An examiner and a student follow one electron wave as its crystal is stretched. The model is aluminium's valence electrons as a free gas, twelve per cubic cell, in a periodic box. As in many calculations on metals, the sharp edge between filled and empty states is smeared over a fixed energy width $\sigma$.

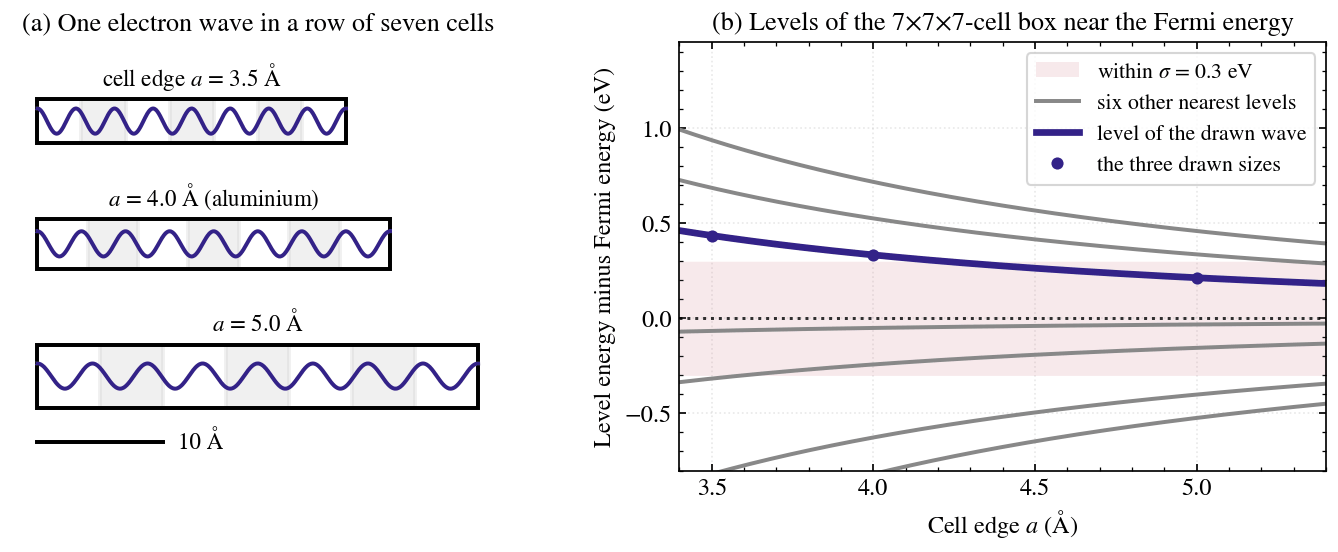

**Examiner:** What does the wave keep as the box grows?

**Student:** Its number of crests. The wavelength therefore grows with the cell edge $a$, and the kinetic energy falls as $1/a^2$.

**Examiner:** And its place relative to the Fermi energy?

**Student:** It sinks towards it. With enough stretching it will drop below and fill.

**Examiner:** Look at the grey curves under the dotted line.

**Student:** They rise. But those waves lose energy too, so the Fermi energy must be falling faster than they do. I treated it as fixed. With the same electrons in a larger box, it also scales as $1/a^2$. Then every distance from it shrinks by one common factor, and no level crosses.

**Examiner:** Test that with the outer two dots.

**Student:** $(3.5/5.0)^2=0.49$. The right-hand dot should stand about half as high as the left-hand one, and it does.

**Examiner:** What happens to our wave where the blue curve enters the shading?

**Student:** There it lies $\sigma$ above the Fermi energy. With Fermi–Dirac smearing, its occupation is about $1/(e+1)=0.27$. Further stretching brings it closer to one half.

**Examiner:** Does the crystal notice?

**Student:** Count the curves inside the shading above each dot's value of $a$: the number grows. More partly filled states mean more entropy $S$, which lowers the free energy $E-\sigma S$. So smearing pushes the crystal outwards.

**Examiner:** How far?

**Student:** For aluminium at this $\sigma$, with the real crystal's stiffness resisting, the free-electron estimate is about 0.007 Å in $a$. I'd trust the sign and rough size, since real bands differ from free-electron ones.